\section{Lattice contraction of carbon-doped GaAs: inference from X-ray splittings}

Substitutional carbon shrinks the GaAs lattice, and a coherent layer turns this contraction into a larger change of its plane spacing along the growth direction. Two parameters govern the conversion of an X-ray peak splitting into a carbon concentration: a contraction coefficient $b$ and an elastic ratio $r$. Here both are inferred from splittings measured before and after layers are released from their substrates.

\subsection*{Conventions and data}

Let $a_s$ be the lattice parameter of the unstrained GaAs substrate, and let an undoped layer have the same lattice parameter. A stress-free layer with substitutional carbon concentration $N$ has lattice parameter $a_L$, and
\begin{equation}
f=\frac{a_L-a_s}{a_s}=-bN,\qquad b>0 .
\label{eq:vegard}
\end{equation}
The concentration $N$ counts carbon atoms per volume that the same unit cells occupy in undoped GaAs, so it does not change when the strain changes. The coefficient $b$ gathers every contribution to the relaxed mismatch that is proportional to $N$. The elastic ratio is $r=C_{12}/C_{11}$, taken as equal in all layers.

Concentrations are written as $N=xN_0$, with $N_0=$ 10²⁰ cm$^{-3}$. Four coherent (001) layers have stated values $x_i$. For each, the symmetric 004 reflection gives the splitting
\begin{equation}
\Delta=\theta_L-\theta_s ,
\label{eq:split}
\end{equation}
where $\theta_L$ and $\theta_s$ are the Bragg angles of layer and substrate. A piece of each layer is then released, so that it is free of stress, and its splitting $\Delta'$ is read against a bare piece of substrate. All readings below are made for this exercise and rounded as data are; the parameters inferred from them belong to the exercise and are not measured properties of GaAs.

\begin{center}
\begin{tabular}{ccc}
\hline
$x_i$ & $\Delta_i$, coherent (arcsec) & $\Delta_i'$, released (arcsec)\\
\hline
0.4 & 79 & 43\\
0.7 & 134 & 70\\
1.0 & 195 & 104\\
1.3 & 252 & 131\\
\hline
\end{tabular}
\end{center}

The substrate angle is $\theta_s=$ 33.03$^\circ$, with standard error $\sigma_\theta=$ 0.01$^\circ$. The splittings have independent standard errors $\sigma_c=$ 2 arcsec for coherent layers and $\sigma_r=$ 3 arcsec for released pieces, rounding included. The stated concentrations share one calibration error: the true values are $(1+\eta)x_iN_0$, where $\eta$ has mean zero and standard deviation $s=$ 5\%. Errors of $\theta_s$, of $\eta$ and of the splittings are independent of one another.

The task is to find $b$ and $r$ with their errors, and then the carbon concentration of a further coherent layer whose splitting is 201 arcsec.

\subsection*{From carbon to plane spacing}

Strains of the layer are referred to its own stress-free state. Coherence stretches the layer in the plane until its lattice parameter there equals $a_s$:
\begin{equation}
\varepsilon_\parallel=\frac{a_s-a_L}{a_L}=-\frac{f}{1+f}.
\label{eq:inplane}
\end{equation}
For a cubic crystal with (001) surface and no shear, linear elasticity gives the energy density
\begin{equation}
u=C_{11}\varepsilon_\parallel^2+\frac12C_{11}\varepsilon_\perp^2
+C_{12}\left(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp\right).
\label{eq:energy}
\end{equation}
The free surface carries no normal stress, hence $\partial u/\partial\varepsilon_\perp=0$ at fixed $\varepsilon_\parallel$. This yields
\begin{equation}
\varepsilon_\perp=-2r\,\varepsilon_\parallel .
\label{eq:poisson}
\end{equation}
The perpendicular lattice parameter is $a_\perp=a_L(1+\varepsilon_\perp)$. With \eqref{eq:inplane} and \eqref{eq:poisson},
\begin{equation}
\frac{a_\perp-a_s}{a_s}
=(1+f)\left(1+\frac{2rf}{1+f}\right)-1
=f(1+2r).
\label{eq:perp}
\end{equation}
The factor $1+f$ cancels, so \eqref{eq:perp} needs no expansion in $f$ once the linear elastic law is adopted.

Define the positive contractions $\mu=-(a_\perp-a_s)/a_s$ for a coherent layer and $\mu'=-(a_L-a_s)/a_s$ for a released piece. Then
\begin{equation}
\mu=\beta x,\qquad \mu'=\alpha x,\qquad
\alpha=bN_0,\qquad \beta=b(1+2r)N_0 .
\label{eq:slopes}
\end{equation}
The coherent readings depend on the product $b(1+2r)$. Every pair $(b,r)$ with the same product gives the same coherent splittings, so these readings cannot separate the two parameters. The released pieces supply $b$ by itself, and the ratio of slopes supplies $r$:
\begin{equation}
b=\frac{\alpha}{N_0},\qquad r=\frac12\left(\frac{\beta}{\alpha}-1\right).
\label{eq:inverse}
\end{equation}

\subsection*{From splitting to contraction}

Peak positions are taken from Bragg's law with one wavelength, without a refraction correction and without tilt between the (001) planes of layer and substrate. For a fixed order of reflection the spacing is inversely proportional to $\sin\theta$. Therefore
\begin{equation}
\mu=1-\frac{\sin\theta_s}{\sin(\theta_s+\Delta)},
\label{eq:bragg}
\end{equation}
and the same relation gives $\mu'$ from $\Delta'$. A contraction moves the layer peak to the larger angle, which makes $\Delta$ positive in the convention \eqref{eq:split}.

An error $\delta\Delta$ of the splitting changes the contraction by $g(\Delta)\,\delta\Delta$ to first order, with $\Delta$ in radians and
\begin{equation}
g(\Delta)=\frac{\partial\mu}{\partial\Delta}
=\frac{\sin\theta_s\cos(\theta_s+\Delta)}{\sin^2(\theta_s+\Delta)} .
\label{eq:gain}
\end{equation}

\subsection*{Fit of the two slopes}

Both lines in \eqref{eq:slopes} pass through the origin, because an undoped layer matches the substrate. The sum $\sum_i(\mu_i-\beta x_i)^2$ is stationary when $\sum_i x_i(\mu_i-\beta x_i)=0$. Its second derivative with respect to $\beta$ is $2\sum_i x_i^2>0$, so this point is its minimum:
\begin{equation}
\hat\beta=\frac{\sum_i x_i\mu_i}{X},\qquad
\hat\alpha=\frac{\sum_i x_i\mu_i'}{X},\qquad
X=\sum_i x_i^2 .
\label{eq:fit}
\end{equation}
These estimates are linear in the contractions. Independent splitting errors therefore give
\begin{equation}
\sigma_\beta=\frac{\sigma_c}{X}\sqrt{\sum_i x_i^2g(\Delta_i)^2},\qquad
\sigma_\alpha=\frac{\sigma_r}{X}\sqrt{\sum_i x_i^2g(\Delta_i')^2},
\label{eq:slopeerrors}
\end{equation}
with $\sigma_c$ and $\sigma_r$ in radians.

The table lists the contractions from \eqref{eq:bragg}, together with the residuals $z_i=(\mu_i-\hat\beta x_i)/[g(\Delta_i)\sigma_c]$ and $z_i'=(\mu_i'-\hat\alpha x_i)/[g(\Delta_i')\sigma_r]$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x_i$ & $\mu_i$ (\%) & $\mu_i'$ (\%) & $z_i$ & $z_i'$\\
\hline
0.4 & 0.0589 & 0.0321 & 0.74 & 0.75\\
0.7 & 0.0998 & 0.0522 & -0.86 & -0.45\\
1.0 & 0.145 & 0.0775 & 0.51 & 0.69\\
1.3 & 0.187 & 0.0976 & -0.16 & -0.52\\
\hline
\end{tabular}
\end{center}

The slopes are $\hat\beta=$ 0.144\% with $\sigma_\beta=$ 8.1 × 10⁻⁴\%, and $\hat\alpha=$ 0.0759\% with $\sigma_\alpha=$ 0.0012\%. Here the percent sign expresses the dimensionless slope, not an error relative to it.

The plot below shows the contractions of the coherent layers and released pieces against the stated concentration, with the two fitted lines through the origin, for $\theta_s=$ 33.03$^\circ$. Both sets of points lie close to their lines. The coherent line is steeper by the factor $\hat\beta/\hat\alpha=$ 1.90, which fixes $r$ through \eqref{eq:inverse}.

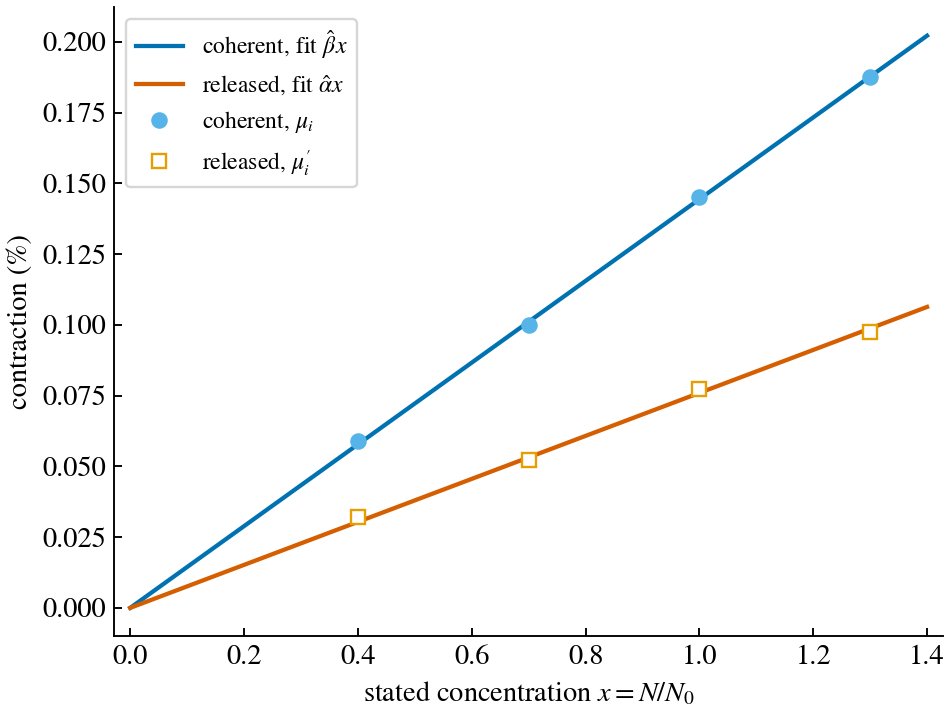

The residuals test the two straight lines. For errors $e_i$ of equal variance $\sigma^2$, the fitted slope removes one combination of them, and the remaining sum of squares is
\begin{equation}
\sum_i e_i^2-\frac{\left(\sum_i x_ie_i\right)^2}{X},
\label{eq:residual}
\end{equation}
with expectation $(4-1)\sigma^2$. The values of $g$ for the eight readings differ by less than 1\%, so equal variances are adopted within each set for this expectation. The sum of all squared residuals $z_i^2+z_i'^2$ is then expected to be 6. The data give 3.07, which lies below this expectation; the readings do not call for a term beyond the straight lines.

\subsection*{The parameters and their statistical errors}

Equation \eqref{eq:inverse} gives $b=$ 7.59 \AA$^3$, with statistical error $\sigma_b=\sigma_\alpha/N_0=$ 0.12 \AA$^3$. It also gives $r=$ 0.451. With $k=1+2r=\beta/\alpha$, the derivatives of $r$ are
\begin{equation}
\frac{\partial r}{\partial\beta}=\frac1{2\alpha},\qquad
\frac{\partial r}{\partial\alpha}=-\frac{k}{2\alpha}.
\label{eq:rderivatives}
\end{equation}
Since the two sets of splittings have independent errors,
\begin{equation}
\sigma_{C}^2\equiv\operatorname{var}(r)=\frac{\sigma_\beta^2+k^2\sigma_\alpha^2}{4\alpha^2}
=\frac{k^2}{4}\left(\frac{\sigma_\beta^2}{\beta^2}+\frac{\sigma_\alpha^2}{\alpha^2}\right).
\label{eq:rerror}
\end{equation}
This yields $\sigma_C=$ 0.016. The term from the released pieces is 8.2 times the term from the coherent layers. Reducing $\sigma_r$ by a given fraction thus improves $r$ more than reducing $\sigma_c$ by the same fraction.

The two inferred parameters are correlated, since both contain $\alpha$:
\begin{equation}
\operatorname{cov}(b,r)=-\frac{k\sigma_b^2}{2b},\qquad
\rho_{br}=-\frac{\sigma_\alpha/\alpha}
{\sqrt{(\sigma_\alpha/\alpha)^2+(\sigma_\beta/\beta)^2}} .
\label{eq:correlation}
\end{equation}
The correlation coefficient from the splitting errors is −0.944. An overestimate of $b$ caused by the released readings is accompanied by an underestimate of $r$, while their product $b(1+2r)$ stays fixed by the coherent readings.

The coefficient $b$ also has a volume interpretation. A stress-free crystal of initial volume $V_0$ contains $NV_0$ carbon atoms and has volume $V_0(1-bN)^3$. The volume change per carbon atom tends to
\begin{equation}
\lim_{N\to0}\frac{(1-bN)^3-1}{N}=-3b .
\label{eq:volume}
\end{equation}
For the fitted $b$, each carbon atom reduces the volume by 22.8 \AA$^3$ in this limit.

\subsection*{Errors shared by all readings}

Let the true concentrations be $(1+\eta)x_iN_0$. The fitted slopes, which use the stated $x_i$, then equal $(1+\eta)$ times the true slopes in the absence of other errors. The corrected coefficient is $b/(1+\eta)$, so $\eta$ contributes a relative error $s$ to $b$ at first order. The common factor cancels from $\beta/\alpha$, and $r$ carries no error from the concentration scale.

An error of $\theta_s$ at fixed splitting acts through
\begin{equation}
\frac1\mu\frac{\partial\mu}{\partial\theta_s}
=-\frac{\cos(\Delta/2)}{\sin(\theta_s+\Delta)\cos(\theta_s+\Delta/2)}
\longrightarrow-\frac{2}{\sin2\theta_s}
\qquad(\Delta\to0).
\label{eq:angleerror}
\end{equation}
The limiting factor does not depend on $\Delta$. At leading order in the splitting it multiplies both slopes alike and cancels from $r$. For $b$ the three independent sources combine as
\begin{equation}
\left(\frac{\sigma_{b,\mathrm{tot}}}{b}\right)^2
=\left(\frac{\sigma_\alpha}{\alpha}\right)^2+s^2
+\left(\frac{2\sigma_\theta}{\sin2\theta_s}\right)^2,
\label{eq:totalb}
\end{equation}
with $\sigma_\theta$ in radians. The three relative errors are 1.6\%, 5\% and 0.038\%, in the order of \eqref{eq:totalb}. The concentration scale is the largest source. The results are
\begin{center}
$b=$ 7.59 $\pm$ 0.40 \AA$^3$,\qquad
$r=$ 0.451 $\pm$ 0.016.
\end{center}

\subsection*{Concentration of the further layer}

For the further coherent layer, \eqref{eq:bragg} turns the splitting of 201 arcsec into $\mu_*=$ 0.150\%. Its concentration follows from the slope of the coherent set:
\begin{equation}
N_*=\frac{\mu_*}{b(1+2r)}=N_0\frac{\mu_*}{\beta}.
\label{eq:unknown}
\end{equation}
The new splitting has standard error $\sigma_c$ and is independent of the calibration readings. The scale factor $1+\eta$ carries over to $N_*$, while the leading effect of $\theta_s$ cancels between $\mu_*$ and $\beta$. Hence, to leading order,
\begin{equation}
\left(\frac{\sigma_{N_*}}{N_*}\right)^2
=\left(\frac{g(\Delta_*)\sigma_c}{\mu_*}\right)^2
+\left(\frac{\sigma_\beta}{\beta}\right)^2+s^2 .
\label{eq:unknownerror}
\end{equation}
The result is $N_*=$ 1.04 × 10²⁰ cm$^{-3}$ with standard error 5.3 × 10¹⁸ cm$^{-3}$, a relative error of 5.1\%.

The statistical error of the calibration enters \eqref{eq:unknownerror} as $\sigma_\beta/\beta$, which is 0.56\%. If $b$ and $r$ were treated as uncorrelated, their statistical errors would instead give
\begin{equation}
\sqrt{\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{2\sigma_C}{k}\right)^2}
=\sqrt{2\left(\frac{\sigma_\alpha}{\alpha}\right)^2
+\left(\frac{\sigma_\beta}{\beta}\right)^2},
\label{eq:naive}
\end{equation}
or 2.3\%. The covariance \eqref{eq:correlation} removes the excess, because $\alpha$ drops out of the product $b(1+2r)$.

Knowledge of $b$ without $r$ is insufficient for a coherent layer. Equating its perpendicular contraction with $bN$ would return $\mu_*/b=kN_*$, too large by the factor $k=$ 1.90.

\subsection*{Sensitivity to partial relaxation}

The premise of coherence can be relaxed within the same elastic model. Let a layer have in-plane lattice parameter $a_s(1+Rf)$, where $R=0$ means coherent and $R=1$ stress-free. Repeating the step to \eqref{eq:perp} gives
\begin{equation}
\mu=bN\left[1+2r(1-R)\right].
\label{eq:relaxed}
\end{equation}
If such a layer is evaluated as coherent with the correct $b$ and $r$, its concentration is underestimated by the fraction
\begin{equation}
1-\frac{1+2r(1-R)}{1+2r}=\frac{2rR}{1+2r}.
\label{eq:bias}
\end{equation}
For an assumed $R=$ 5\% and the fitted $r$, this fraction is 2.4\%.

The same undetected $R$ in all four calibration layers would act differently. The released pieces would still return $b$, whereas the slope ratio would return $1+2r(1-R)$, and the inferred elastic ratio would be $(1-R)r$. A further layer with the same $R$ would nevertheless yield its correct concentration, because the factor in \eqref{eq:relaxed} would be present in both $\mu_*$ and $\beta$. The coherent calibration therefore transfers to layers in the same strain state, while a layer with a different $R$ is evaluated with \eqref{eq:relaxed}, where $r$ drops out at $R=1$.